Appendix A. The truncated Wigner approximation for the Kerr oscillator

A.1 Premises and conventions

A single bosonic mode has annihilation and creation operators a and a† with [a, a†] = 1, the number operator n = a†a, and number states |k⟩ with k = 0, 1, 2, … Two premises define the problem.

(i) The mode is closed, and its density operator ρ obeys the von Neumann equation iħ dρ/dt = [H, ρ] with the Kerr Hamiltonian

H = (U/2) a†a†aa = (U/2) n(n − 1).   (A1)

The energy U is a positive constant, and time is measured by τ = Ut/ħ ≥ 0.

(ii) At τ = 0 the mode is in the coherent state |α⟩, defined by a|α⟩ = α|α⟩ with α ≠ 0. Its mean occupation is N = |α|².

The quantity to be found is the amplitude ⟨a⟩ = Tr(ρa). We write A_Q(τ) for its value under the full quantum dynamics and A_T(τ) for its value in the truncated Wigner approximation (TWA), which is defined in Section A.4.

A star denotes complex conjugation. For a complex variable z the measure is d²z = d(Re z) d(Im z), and integrals extend over the whole plane. The phase-space variable is β. In derivatives β and β* count as independent, and we abbreviate ∂ = ∂/∂β and ∂* = ∂/∂β*. In a product of operators a derivative acts on everything to its right.

Two Gaussian integrals are needed. For Re s > 0 and arbitrary complex u and v,

∫ d²z exp(−s|z|² + uz + vz*) = (π/s) exp(uv/s),   (A2)

∫ d²z z exp(−s|z|² + uz + vz*) = (πv/s²) exp(uv/s).   (A3)

To prove (A2), put z = z₁ + iz₂, so that uz + vz* = (u + v)z₁ + i(u − v)z₂. The two one-dimensional integrals give √(π/s) exp[(u + v)²/(4s)] and √(π/s) exp[−(u − v)²/(4s)], whose product is the right side. Differentiating (A2) with respect to u gives (A3).

A.2 The quantum amplitude

The coherent state has the number-state coefficients C_k = exp(−N/2) α^k/√(k!). Since H is diagonal in the number states, the state at time τ is

|ψ(τ)⟩ = Σ_k C_k exp[−iτk(k − 1)/2] |k⟩.   (A4)

The operator a connects neighbouring terms through a|k + 1⟩ = √(k + 1)|k⟩, and the coefficients satisfy √(k + 1) C_(k+1) = αC_k. The phases of the two neighbours differ by τ[(k + 1)k − k(k − 1)]/2 = kτ. Therefore

A_Q(τ) = α Σ_k exp(−N) (N^k/k!) exp(−ikτ).   (A5)

The sum is the exponential series of N exp(−iτ), so that

A_Q(τ) = α exp[N(exp(−iτ) − 1)].   (A6)

This holds under premises (i) and (ii) for every N and τ.

A.3 The Wigner function and the correspondence rules

With the displacement operator D(λ) = exp(λa† − λ*a), define the characteristic function χ(λ) = Tr[ρD(λ)] and the Wigner function

W(β) = π^(−2) ∫ d²λ χ(λ) exp(λ*β − λβ*).   (A7)

The function W is real because χ(−λ) = χ(λ)*. The moduli of the coefficients in (A4) do not depend on τ and fall faster than any power of k. The wave function is therefore a Schwartz function, smooth and rapidly decreasing with all its derivatives, and so are χ and W. Boundary terms consequently vanish in the integrations by parts below.

Fourier inversion of (A7) gives χ(λ) = ∫ d²β W(β) exp(λβ* − λ*β). The value of χ at λ = 0 is Tr ρ = 1, and the value of −∂χ/∂λ* there is Tr(ρa). Hence

∫ d²β W = 1,   ⟨a⟩ = ∫ d²β β W.   (A8)

Since [a, a†] is a number, the Baker–Campbell–Hausdorff formula gives two ordered forms of the displacement operator:

D = exp(−|λ|²/2) exp(λa†) exp(−λ*a) = exp(|λ|²/2) exp(−λ*a) exp(λa†).   (A9)

For the coherent state the first form yields χ = exp(−|λ|²/2 + λα* − λ*α). Inserting this in (A7) and using (A2) with s = 1/2, u = α* − β* and v = β − α, we obtain the initial Wigner function

W₀(β) = (2/π) exp(−2|β − α|²).   (A10)

It is a probability density in which Re β and Im β are independent Gaussian variables, each of variance 1/4.

To translate the von Neumann equation, we need the effect on W of multiplying ρ by a or a†. Differentiating the two forms in (A9) with respect to λ and λ* gives

Da = (−∂/∂λ* − λ/2)D,   a†D = (∂/∂λ + λ*/2)D,

aD = (−∂/∂λ* + λ/2)D,   Da† = (∂/∂λ − λ*/2)D.

By the cyclic property of the trace, the characteristic functions of aρ, ρa†, ρa and a†ρ are the traces of ρ with these four products, in the order written. Under the transform (A7), integration by parts turns −∂/∂λ* into β and ∂/∂λ into β*. Differentiation of the kernel turns the factor λ into −∂* and the factor λ* into ∂. The correspondence rules follow:

aρ ↔ (β + ∂*/2)W,   ρa† ↔ (β* + ∂/2)W,

ρa ↔ (β − ∂*/2)W,   a†ρ ↔ (β* − ∂/2)W.   (A11)

In a longer product the rules are applied in succession, beginning with the operator next to ρ.

A.4 The equation of motion and its truncation

In terms of τ, premise (i) reads dρ/dτ = −(i/2)(a†a†aaρ − ρa†a†aa). By (A11) the first product corresponds to (β* − ∂/2)²(β + ∂*/2)²W. The second corresponds to (β − ∂*/2)²(β* + ∂/2)²W, which is the complex conjugate of the first.

Because β* commutes with ∂, and β with ∂*, the two squares in the first expression are

(β* − ∂/2)² = β*² − ∂β* + ∂²/4,   (β + ∂*/2)² = β² + ∂*β + ∂*²/4.

In the nine terms of their product we move all derivatives to the left. The product rule supplies the necessary operator identities:

β*∂* = ∂*β* − 1,   β*²∂* = ∂*β*² − 2β*,

β*∂*² = ∂*²β* − 2∂*,   β*²∂*² = ∂*²β*² − 4∂*β* + 2.

Collecting terms, we find (β* − ∂/2)²(β + ∂*/2)² = K₊ + K₋ with

K₊ = |β|⁴ − 2|β|² + 1/2 + (∂²β² + ∂*²β*²)/4 − ∂∂*(|β|² − 1/2) + ∂²∂*²/16,

K₋ = ∂*β*(|β|² − 1) − ∂β(|β|² − 1) + (∂²∂*β − ∂∂*²β*)/4.   (A12)

Complex conjugation leaves K₊ unchanged and reverses the sign of K₋. The second product therefore corresponds to (K₊ − K₋)W, and K₊ cancels in the commutator. What remains is ∂W/∂τ = −iK₋W, or

∂W/∂τ = (L₁ + L₃)W,

L₁ = i∂β(|β|² − 1) − i∂*β*(|β|² − 1),

L₃ = −(i/4)(∂²∂*β − ∂∂*²β*).   (A13)

Equation (A13) is equivalent to the von Neumann equation. It contains first and third derivatives and no diffusion term.

Under the rescaling β = √N ζ, the cubic part of L₁ acquires the factor N, its linear part the factor 1, and L₃ the factor 1/N. The TWA is defined by dropping L₃, the last term in this ordering, while keeping the initial function (A10) and the averaging rule (A8). The truncated function W_T thus obeys

∂W_T/∂τ = L₁W_T,   W_T(β, 0) = W₀(β).   (A14)

In the variable ζ the width of W₀ is of order N^(−1/2), so that derivatives bring further powers of N. The error of the truncation is therefore determined from the solutions themselves, in Section A.8.

A.5 The truncated amplitude

Equation (A14) is the continuity equation ∂W_T/∂τ = −∂(wW_T) − ∂*(w*W_T) for the velocity field w = −i(|β|² − 1)β. Its characteristics obey

dβ/dτ = −i(|β|² − 1)β.   (A15)

This is Hamilton's equation iħ dβ/dt = ∂H_W/∂β* for the function H_W = (U/2)(|β|⁴ − 2|β|² + 1/2). The terms of (A12) that begin with a derivative integrate to zero, so ⟨H⟩ = ∫ d²β H_W W, and H_W is the Weyl symbol of H. The term −1 in (A15) thus comes from the ordering of the operators.

From (A15), d|β|²/dτ = 2 Re(β* dβ/dτ) = 0. The rotation rate is then constant along each trajectory, and the trajectory that starts at β₀ is

β(τ) = β₀ exp[−iτ(|β₀|² − 1)].   (A16)

This map turns each circle about the origin rigidly and so preserves area. Hence W_T is constant along trajectories, and we may change the integration variable in (A8) from β to β₀ with unit Jacobian. The result is the average of (A16) over the initial distribution:

A_T(τ) = exp(iτ) G(τ),   G(θ) = ∫ d²β W₀(β) β exp(−iθ|β|²).   (A17)

For real θ the exponent of the integrand of G is

−2|β − α|² − iθ|β|² = −2N − (2 + iθ)|β|² + 2α*β + 2αβ*.

Equation (A3) applies with s = 2 + iθ, u = 2α* and v = 2α, and gives G = (4α/s²) exp(4N/s − 2N). Since 4/s − 2 = −iθ/(1 + iθ/2),

G(θ) = α (1 + iθ/2)^(−2) exp[−iθN/(1 + iθ/2)].   (A18)

The TWA amplitude is therefore

A_T(τ) = α exp(iτ) (1 + iτ/2)^(−2) exp[−iτN/(1 + iτ/2)].   (A19)

It follows from (A14) for every N and τ without further approximation.

A.6 The effect of the third derivatives

The part played by L₃ can be isolated by solving the two problems together. Take the generator L₁ + ηL₃, where η = 1 gives the full dynamics and η = 0 the TWA. Let f(β, τ) start from f(β, 0) = β and evolve with the transposed generator, which is found by integration by parts:

∂f/∂τ = −i(|β|² − 1)(β∂ − β*∂*)f + (iη/4)(β∂²∂* − β*∂∂*²)f.   (A20)

Provided f and its derivatives grow no faster than a power of |β|, the integral ∫ d²β f(β, τ − σ)W(β, σ) has zero derivative with respect to the intermediate time σ. Equating its values at σ = τ and σ = 0 gives ⟨a⟩ = ∫ d²β f(β, τ)W₀(β).

We try f = g(τ) β exp[−iθ(τ)|β|²] with g(0) = 1 and θ(0) = 0. For real θ this form meets the growth condition. Differentiation gives

(β∂ − β*∂*)f = f,

β∂²∂*f = (−2iθ − 4θ²|β|² + iθ³|β|⁴)f,

β*∂∂*²f = (−3θ²|β|² + iθ³|β|⁴)f.

The terms in |β|⁴ cancel in (A20). Comparing the coefficients of |β|²f and of f leaves two ordinary differential equations:

dθ/dτ = 1 + ηθ²/4,   (1/g) dg/dτ = i + ηθ/2.   (A21)

For η = 0 the solution is θ = τ and g = exp(iτ), which reproduces (A17). For η = 1 and 0 ≤ τ < π, separation of variables gives

θ = 2 tan(τ/2),   g = exp(iτ)/cos²(τ/2).   (A22)

In both cases ⟨a⟩ = gG(θ). With (A22) we have 1 + iθ/2 = exp(iτ/2)/cos(τ/2). The prefactor g(1 + iθ/2)^(−2) then equals 1, and

−iθ/(1 + iθ/2) = −2i sin(τ/2) exp(−iτ/2) = exp(−iτ) − 1.

The phase-space calculation with L₃ retained thus returns (A6) on this interval. For the amplitude, the truncation amounts to two replacements: 2 tan(τ/2) becomes τ, and 1/cos²(τ/2) becomes 1.

A.7 The collapse

To take the moduli of (A6) and (A19), use −iτ/(1 + iτ/2) = −(iτ + τ²/2)/(1 + τ²/4). This gives

|A_Q|/√N = exp[−N(1 − cos τ)],   (A23)

|A_T|/√N = (1 + τ²/4)^(−1) exp[−(Nτ²/2)/(1 + τ²/4)].   (A24)

Put τ = x/√N and let N → ∞ at fixed x. Both expressions tend to exp(−x²/2). The TWA therefore reproduces the Gaussian collapse of the amplitude, including its time scale

τ_c = N^(−1/2),   t_c = ħ/(U√N).   (A25)

The trajectories (A16) show how the collapse arises. Write β₀ = α + δ, so that |β₀|² = N + 2 Re(α*δ) + |δ|². By (A10) the second term has variance N, and the third has mean 1/2 and variance 1/4. The two are uncorrelated, because the second term and their product are both odd in δ. The angle through which a trajectory has turned thus has the standard deviation

Σ(τ) = τ √(N + 1/4).   (A26)

This spreading of the phase, linear in time and caused by the spread of the initial occupation, is what we call phase diffusion. For large N it reaches one radian at τ_c.

A.8 The error of the truncation

Define Δ(τ) = ln(A_T/A_Q), on the branch that is continuous in τ and vanishes at τ = 0. Its real part is the logarithmic error of the modulus, and its imaginary part is the error of the phase. From (A6) and (A19),

Re Δ = −ln(1 + τ²/4) + N[1 − cos τ − (τ²/2)/(1 + τ²/4)],

Im Δ = τ − 2 arctan(τ/2) + N[sin τ − τ/(1 + τ²/4)].   (A27)

Both are linear in N, with coefficients whose power series converge for τ < 2. In the first bracket the terms in τ² cancel, leaving (1/8 − 1/24)τ⁴ = τ⁴/12 at lowest order. In the second bracket the terms in τ cancel, leaving (1/4 − 1/6)τ³ = τ³/12. Adding the series of the logarithm and of the arctangent, we obtain

Re Δ = −τ²/4 + (N/12 + 1/32)τ⁴ + O((N + 1)τ⁶),

Im Δ = (N + 1)τ³/12 + O((N + 1)τ⁵).   (A28)

The terms Nτ and Nτ² of ln(A_Q/α), which describe the mean rotation and the collapse, are thus given correctly. The first error that grows with N is the phase Nτ³/12. The modulus carries the error −τ²/4, which is independent of N and is the larger of the two lowest-order terms for τ < 3/(N + 1).

These two terms correspond to the two replacements found in Section A.6. Omitting the factor 1/cos²(τ/2) = 1 + τ²/4 + … produces −τ²/4. Using τ in place of 2 tan(τ/2) lowers θ by τ³/12 at lowest order. Since d(ln G)/dθ = −i(N + 1) at θ = 0, this adds the phase (N + 1)τ³/12.

On the scale of the collapse, with τ = x/√N and x fixed, (A28) becomes

Im Δ = x³/(12√N) + O(N^(−3/2)),

Re Δ = (x⁴ − 3x²)/(12N) + O(N^(−2)).   (A29)

On this scale the phase error leads at large N. More generally, (A28) shows that Δ → 0 when N → ∞ with Nτ³ → 0. The relative error is therefore small for τ ≪ N^(−1/3), a bound that exceeds τ_c by the factor N^(1/6).

The distance between the two amplitudes is |A_T − A_Q| = |A_Q| |exp(Δ) − 1|. By (A29), at fixed x and to leading order in large N,

|A_T − A_Q|/√N ≈ x³ exp(−x²/2)/(12√N).   (A30)

The derivative of x³ exp(−x²/2) is x²(3 − x²) exp(−x²/2). The right side of (A30) thus peaks at x = √3, where it equals (√3/4) exp(−3/2)/√N.

A.9 The revival and its absence in the TWA

Because k(k − 1)/2 is an integer, every phase factor in (A4) returns to 1 at τ = 2π. The state, and with it A_Q, is restored at the revival time

t_r = 2πħ/U = 2π√N t_c   (A31)

and at its multiples. In contrast, (A24) gives

d(ln|A_T|)/dτ = −(τ/2)/(1 + τ²/4) − Nτ/(1 + τ²/4)²,   (A32)

which is negative for every τ > 0. The truncated amplitude decreases monotonically and has no revival. At τ = 2π its modulus is

|A_T|/√N = (1 + π²)^(−1) exp[−2Nπ²/(1 + π²)],   (A33)

and for τ → ∞ the ratio |A_T|/√N behaves as 4 exp(−2N)/τ².

The plot below shows the quantum modulus (A23) and the truncated modulus (A24) against τ for N = 2 and N = 100. At the smaller occupation the two differ visibly during the collapse, while at the larger one the collapse is faster and the two curves practically coincide there. In both cases the quantum amplitude returns to its initial value at τ = 2π, whereas the truncated amplitude continues to fall.

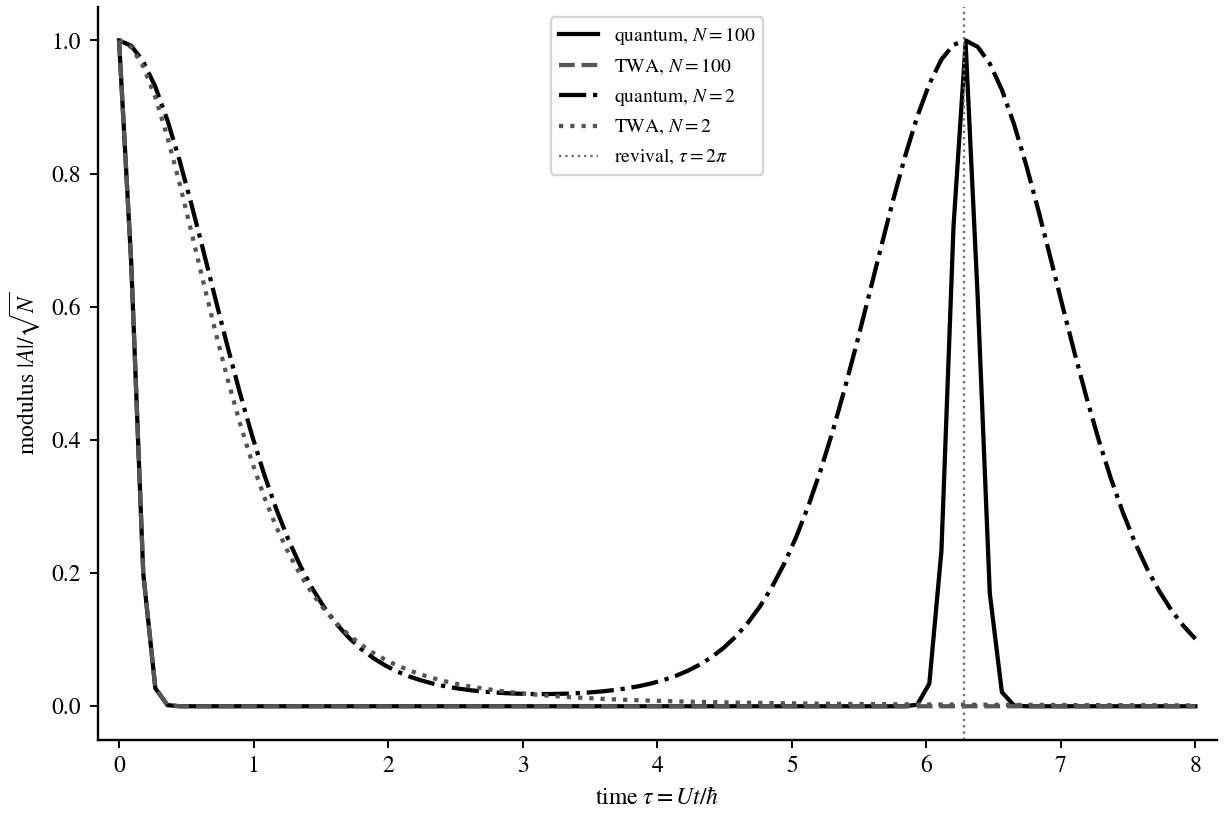

The difference lies in the frequency spectra. Put β = (α/|α|)√J exp(iγ) in (A17), so that d²β = (1/2) dJ dγ. The integral of exp(iγ + 4√(NJ) cos γ) over the angle γ is 2πI₁(4√(NJ)), where I₁ is the modified Bessel function of the first kind. Hence

A_T(τ) = (α/|α|) ∫₀^∞ dJ 2√J exp(−2J − 2N) I₁(4√(NJ)) exp[−iτ(J − 1)].   (A34)

The quantum amplitude (A5) is a sum over the integer frequencies k and is therefore periodic. The truncated amplitude (A34) is the Fourier transform of an integrable function of the continuous variable J, and it tends to zero by the Riemann–Lebesgue lemma. The TWA loses the revival because it replaces the discrete occupation numbers by a continuum.

A.10 Numerical illustration: phase diffusion of a sodium condensate

Consider a model condensate of sodium atoms of mass m = 23 amu, with mean number N = 100, in an isotropic harmonic trap of frequency ω/2π = 100 Hz. The atoms interact through the contact potential (4πħ²a_s/m) δ³(r − r′), with an assumed scattering length a_s = 3 nm. The model has no atom loss, and it starts in a coherent state whose phase is defined relative to an external reference. As a further premise, all atoms occupy the fixed ground-state orbital of the trap,

φ(r) = (πℓ²)^(−3/4) exp[−r²/(2ℓ²)],   ℓ = √(ħ/(mω)).

The numbers below are properties of this model.

Inserting the field operator φ(r)a in the many-body Hamiltonian gives (3/2)ħωn plus the Kerr term (A1), with

U = (4πħ²a_s/m) ∫ d³r |φ|⁴ = √(2/π) ħω a_s/ℓ.   (A35)

Here we used ∫ d³r |φ|⁴ = (2π)^(−3/2) ℓ^(−3). The term (3/2)ħωn commutes with (A1) and multiplies ⟨a⟩ by exp(−3iωt/2). We remove this factor by working in the frame that rotates with it, so that premises (i) and (ii) hold.

The inputs give ℓ = 2.10 μm and U/(2πħ) = 0.114 Hz. The collapse time (A25) is t_c = 139 ms, and the revival time (A31) is t_r = 8.76 s. By (A26) the phase spreads at the rate 7.18 rad/s. The table lists the moduli (A23) and (A24), the phase error from (A27), and the lowest-order term of that error from (A28), at several values of x = t/t_c. Phases are in radians.

x | t (ms) | quantum modulus/√N | TWA modulus/√N | Im Δ | (N + 1)τ³/12
1/2 | 69.7 | 0.8825 | 0.8820 | 0.00105 | 0.00105
1 | 139 | 0.6068 | 0.6058 | 0.00836 | 0.00842
2 | 279 | 0.1362 | 0.1367 | 0.0656 | 0.0673
3 | 418 | 0.01149 | 0.01200 | 0.214 | 0.227

A numerical search over 0 ≤ x ≤ 4 with (A6) and (A19) gives the largest value of |A_T − A_Q|/√N as 0.00961, reached at x = 1.73. The large-N expression (A30) gives 0.00966 at x = √3. Throughout this interval the TWA therefore differs from the quantum amplitude by less than one percent of the initial amplitude. At t_r = 8.76 s the quantum amplitude of the model is back at its initial value α, while the truncated amplitude (A33) has fallen to |A_T|/√N = 1.2 × 10⁻⁸⁰.